# Conversion of tracer leak rates between gases in two flow regimes

## 1. Premises and conventions

A leak joins an upstream reservoir at pressure $p_u$ to a downstream reservoir at pressure $p_d<p_u$. Gas 1 is the tracer and gas 2 is the gas whose leak rate is wanted. The following premises hold throughout.

1. Each gas flows alone, is ideal, and is in a steady state. Reservoirs and walls share one temperature $T$.
2. The open passage is the same for both gases. There is no condensation, no transport along adsorbed layers, and no net uptake or release by the walls.
3. The leak rate is the throughput
$$Q=kT\,\dot N ,$$
where $\dot N$ is the net number of molecules passing per unit time and $k$ is the Boltzmann constant. Its unit is Pa m³/s.

The molecular mass is $m$, the molar mass is $M$, and $m_2/m_1=M_2/M_1$. The viscosity $\mu$ depends on the gas and on $T$, but not on pressure. Since $\dot N$ is conserved along the passage and $T$ is uniform, $Q$ has the same value at every cross-section.

The claim to be derived is that, at equal end pressures and equal temperature,
$$\frac{Q_1}{Q_2}=\sqrt{\frac{M_2}{M_1}}\quad\text{(molecular)},\qquad \frac{Q_1}{Q_2}=\frac{\mu_2}{\mu_1}\quad\text{(laminar viscous)}.$$

## 2. Molecular flow through any passage

Molecular flow is the limit in which molecules collide with the walls but not with each other. Flights are straight. A molecule leaves the wall in a direction drawn from the cosine law, whatever its earlier direction and speed.

**Arrival rate.** In a reservoir of number density $n=p/(kT)$, the velocity component $v$ towards the opening has a Maxwell distribution. The number of molecules arriving per unit area and time is
$$\nu=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v\,e^{-mv^2/(2kT)}\,dv .$$
The integral equals $kT/m$, so
$$\nu=n\sqrt{\frac{kT}{2\pi m}}=\frac{p}{\sqrt{2\pi mkT}} .\tag{1}$$

**Transmission.** Let $W_{ud}$ be the probability that a molecule entering the upstream opening, of area $A_u$, leaves through the downstream opening, of area $A_d$. Let $W_{du}$ be the probability for the reverse passage. The entry directions, the straight flights and the cosine law contain neither speed nor mass. Both probabilities are therefore fixed by the geometry. The net rate is
$$\dot N=A_uW_{ud}\,\nu_u-A_dW_{du}\,\nu_d .$$
At $p_u=p_d$ the system is in equilibrium and $\dot N=0$, while $\nu_u=\nu_d$. Hence $A_uW_{ud}=A_dW_{du}$. As these products do not depend on pressure, the equality also holds at unequal pressures. Multiplying by $kT$ and using (1) gives
$$Q=A_uW_{ud}\sqrt{\frac{kT}{2\pi m}}\,(p_u-p_d).\tag{2}$$

For two gases at the same $T$, $p_u$ and $p_d$, every factor except $m^{-1/2}$ cancels:
$$\boxed{\frac{Q_1}{Q_2}=\sqrt{\frac{m_2}{m_1}}=\sqrt{\frac{M_2}{M_1}}}\tag{3}$$
The derivation did not use the shape of the passage, so (3) applies to a capillary and to a crack alike.

## 3. The molecular coefficient of a long passage

The geometric factor in (2) follows explicitly for a straight passage of length $L$ and uniform convex cross-section, when $L$ is so large compared with the section that end corrections are dropped.

**Profile along the wall.** Let $\nu(x)$ be the rate at which molecules leave unit wall area at axial position $x$. By premise 2 it equals the rate of arrival there. Try a linear profile. Wall elements at axial distances $+\xi$ and $-\xi$ are seen from a given wall point with equal weight, so the linear parts of their contributions cancel in pairs. The arrival rate is then $\nu(x)$, and the balance is satisfied. Matching to the reservoirs gives
$$\frac{d\nu}{dx}=-\frac{\nu_u-\nu_d}{L}.\tag{4}$$

**Flux through a section.** Emission by the cosine law sends $\nu/\pi$ molecules per unit time, per unit solid angle and per unit area normal to the ray. This quantity is conserved along a straight flight. Consider molecules that cross a section at an angle $\theta$ to the axis. They left the wall a distance $s$ back along the ray, at axial position $x-s\cos\theta$. Integrating over the section and over all directions,
$$\dot N=\int dA\int d\Omega\,\frac{\cos\theta}{\pi}\left[\nu(x)-s\cos\theta\,\frac{d\nu}{dx}\right].$$
The first term vanishes because $\int\cos\theta\,d\Omega=0$. In the second, $s=\rho/\sin\theta$, where $\rho$ is the distance to the wall measured within the plane of the section at azimuth $\varphi$. With $d\Omega=\sin\theta\,d\theta\,d\varphi$,
$$\int s\cos^2\theta\,d\Omega=\int_0^{\pi}\cos^2\theta\,d\theta\int_0^{2\pi}\rho\,d\varphi=\frac{\pi}{2}\int_0^{2\pi}\rho\,d\varphi .$$
Together with (4) and (1) this yields
$$Q=\frac{X}{2L}\sqrt{\frac{kT}{2\pi m}}\,(p_u-p_d),\qquad X=\int dA\int_0^{2\pi}\rho\,d\varphi .\tag{5}$$

**Circular capillary of radius $a$.** For a fixed azimuth, divide the disc into parallel chords at offset $b$ from the centre. A chord has length $\ell=2\sqrt{a^2-b^2}$, and integrating $\rho$ along it gives $\ell^2/2=2(a^2-b^2)$. Every azimuth contributes equally, so
$$X=2\pi\int_{-a}^{a}2(a^2-b^2)\,db=\frac{16\pi a^3}{3},\qquad Q=\frac{8\pi a^3}{3L}\sqrt{\frac{kT}{2\pi m}}\,(p_u-p_d).\tag{6}$$

**Rectangular crack of gap $h$ and width $w$.** Since $\rho=\int_0^{\rho}s'\,ds'/s'$, the inner integral in (5) is the integral of the inverse distance over the section. Thus
$$X=\int dA\int \frac{dA'}{|\mathbf r-\mathbf r'|}=4\int_0^w\!du\int_0^h\!dv\,\frac{(w-u)(h-v)}{\sqrt{u^2+v^2}} .$$
Here $u$ and $v$ are the absolute coordinate differences. The weight $(w-u)(h-v)$ counts the positions of a pair with these differences, and the factor 4 counts their signs. Write $d=\sqrt{w^2+h^2}$ and let $\langle f\rangle$ denote the integral of $f/\sqrt{u^2+v^2}$ over the rectangle. Elementary integration gives
$$\langle1\rangle=w\,\mathrm{arsinh}\frac hw+h\,\mathrm{arsinh}\frac wh,\qquad \langle uv\rangle=\frac{d^3-w^3-h^3}{3},$$
$$\langle u\rangle=\frac12\left(hd+w^2\,\mathrm{arsinh}\frac hw-h^2\right),\qquad \langle v\rangle=\frac12\left(wd+h^2\,\mathrm{arsinh}\frac wh-w^2\right).$$
Inserting these in $X=4\left(wh\langle1\rangle-h\langle u\rangle-w\langle v\rangle+\langle uv\rangle\right)$ and collecting terms,
$$X=2\left[w^2h\,\mathrm{arsinh}\frac hw+wh^2\,\mathrm{arsinh}\frac wh+\frac{h^3+w^3-d^3}{3}\right].\tag{7}$$

The linear profile has a further consequence for a vapour. The arrival rate on the wall lies between $\nu_u$ and $\nu_d$. If $p_u$ is below the saturation pressure, the arrival rate is below its saturation value at every point of the wall.

## 4. Laminar viscous flow

The opposite limit treats the gas as a continuum. The additional premises are a long straight passage of uniform section, no slip at the wall, negligible inertia, pressure uniform over each section, and axial variation of the velocity slow enough that its viscous stress is dropped.

**Velocity.** The axial force balance on the gas is
$$\mu\nabla_\perp^2u=\frac{dp}{dx},$$
where $u$ is now the axial velocity and $\nabla_\perp^2$ acts within the section. Set $u=-(\psi/\mu)\,dp/dx$. Then $\nabla_\perp^2\psi=-1$, with $\psi=0$ on the wall. The function $\psi$, and with it $G=\int\psi\,dA$, is fixed by the geometry. The volume flow rate is
$$\dot V=-\frac{G}{\mu}\frac{dp}{dx}.$$

**Throughput.** The number rate is $\dot N=n\dot V=p\dot V/(kT)$, so $Q=p\dot V$. Because $Q$ is independent of $x$, integration over the length gives
$$QL=-\frac{G}{\mu}\int_0^Lp\,\frac{dp}{dx}\,dx=\frac{G}{\mu}\int_{p_d}^{p_u}p\,dp,
\qquad Q=\frac{G\,(p_u^2-p_d^2)}{2\mu L}.\tag{8}$$

**Circular capillary.** The equation for $\psi$ is
$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=-1 .$$
One integration gives $r\,d\psi/dr=-r^2/2$, where the constant is zero because $\psi$ is regular on the axis. A second integration with $\psi(a)=0$ gives $\psi=(a^2-r^2)/4$. Therefore
$$G=\int_0^a\frac{a^2-r^2}{4}\,2\pi r\,dr=\frac{\pi a^4}{8},\qquad
Q=\frac{\pi a^4(p_u^2-p_d^2)}{16\mu L}.\tag{9}$$

**Ratio.** At equal end pressures, $G$, $L$ and the pressure factor in (8) cancel:
$$\boxed{\frac{Q_1}{Q_2}=\frac{\mu_2}{\mu_1}}\tag{10}$$
This holds for the capillary and for a crack of any uniform section, under the premises of this section. The molecular mass does not appear.

## 5. How far the two conversions differ

A tracer test may use end pressures different from those in service. Let $\Delta p_i=p_{u,i}-p_{d,i}$ and $\bar p_i=(p_{u,i}+p_{d,i})/2$ for gas $i$. Since $p_u^2-p_d^2=2\bar p\,\Delta p$, equations (2) and (8) give
$$\left(\frac{Q_2}{Q_1}\right)_{\rm mol}=\sqrt{\frac{m_1}{m_2}}\,\frac{\Delta p_2}{\Delta p_1},\qquad
\left(\frac{Q_2}{Q_1}\right)_{\rm visc}=\frac{\mu_1}{\mu_2}\,\frac{\bar p_2\,\Delta p_2}{\bar p_1\,\Delta p_1}.\tag{11}$$

Define the mean free path through the viscosity by the convention
$$\lambda(p)=\frac{\mu}{p}\sqrt{\frac{\pi kT}{2m}} .\tag{12}$$
Dividing the two expressions in (11), the pressure differences cancel and
$$\frac{(Q_2/Q_1)_{\rm mol}}{(Q_2/Q_1)_{\rm visc}}=\frac{\mu_2}{\mu_1}\sqrt{\frac{m_1}{m_2}}\,\frac{\bar p_1}{\bar p_2}=\frac{\lambda_2(\bar p_2)}{\lambda_1(\bar p_1)} .\tag{13}$$
The factor between the two conversions is thus the ratio of the mean free paths at the mean pressures. The two conversions agree when these mean free paths are equal.

The regime must be established for each gas separately, because $\lambda$ differs between gases at the same pressure. By (12), $\lambda$ is smallest at the highest pressure, so in a passage of uniform section the upstream end sets the strictest condition for molecular flow. For a rectangular crack the relevant length is taken as the diagonal $d$ of its section, which is the longest distance within the section.

The mass leak rate is $\dot m=mQ/(kT)$. In molecular flow at equal end pressures, (3) gives $\dot m_1/\dot m_2=\sqrt{m_1/m_2}$. The lighter gas has the larger throughput and the smaller mass rate.

## 6. Illustration: helium tracer to water vapour

A model crack in a vacuum-chamber wall has a rectangular section with gap 20 nm and width 100 nm. At 300 K, a helium test with $p_u=$ 2000 Pa and $p_d=$ 1 Pa reads $Q_1=$ 10⁻¹³ Pa m³/s. The leak rate of pure water vapour at the same end pressures is wanted. The molecular masses are 4.0026 amu for helium and 18.015 amu for water.

**Saturation.** The model assumes a saturation pressure of 3500 Pa for water. The upstream pressure is below it, and by Section 3 the arrival rate on the crack wall stays below its saturation value.

**Regime.** The model assumes viscosities of 2 × 10⁻⁵ Pa s for helium and 10⁻⁵ Pa s for water vapour. Equation (12) at the upstream pressure gives $\lambda_1=$ 9.89 µm and $\lambda_2=$ 2.33 µm. The diagonal is $d=$ 102 nm, so $\lambda_1/d=$ 97.0 and $\lambda_2/d=$ 22.9. The assumed criterion for using the molecular limit is $\lambda/d>$ 10, and both gases meet it.

How wide could the crack be before the molecular limit no longer applies to both gases? The plot shows $\lambda/d$ at the upstream pressure against the width $w$, with the gap held at 20 nm, the temperature at 300 K and $p_u$ at 2000 Pa. Water vapour reaches the criterion at a width of 232 nm and helium only at 989 nm, so between these widths the tracer meets the criterion while water vapour does not.

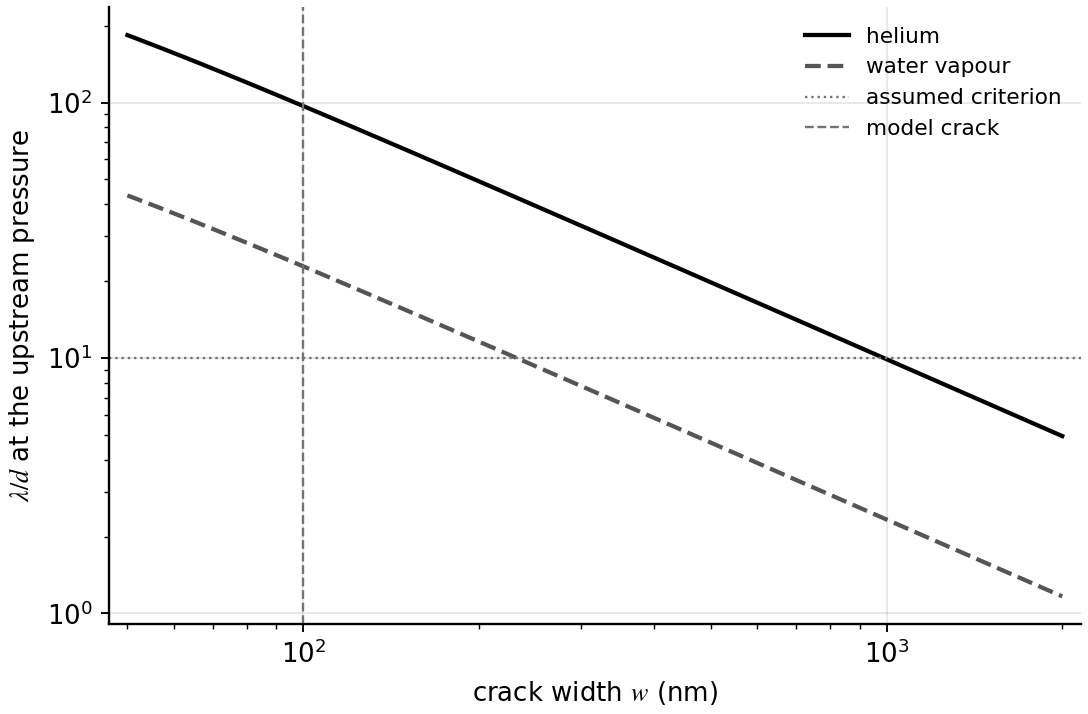

**Length.** Equations (5) and (7), solved for the length with the helium reading, give $L=$ 0.722 mm. The ratio $L/d=$ 7080 is consistent with a long passage.

**Conversion.** Equation (3) gives
$$Q_2=Q_1\sqrt{\frac{M_1}{M_2}},$$
with a conversion factor of 0.471. The water-vapour leak rate is

**$Q_2=$ 4.71 × 10⁻¹⁴ Pa m³/s,**

which corresponds to 1.14 × 10⁷ molecules per second.

The viscous factor $\mu_1/\mu_2=$ 2 would instead give 2.00 × 10⁻¹³ Pa m³/s. The molecular conversion lowers the helium reading, whereas the viscous conversion would raise it. The quotient of the two factors is 0.236, equal to $\lambda_2/\lambda_1$ as (13) requires. The choice of conversion therefore decides whether the calculated water-vapour throughput is smaller or larger than that of the tracer.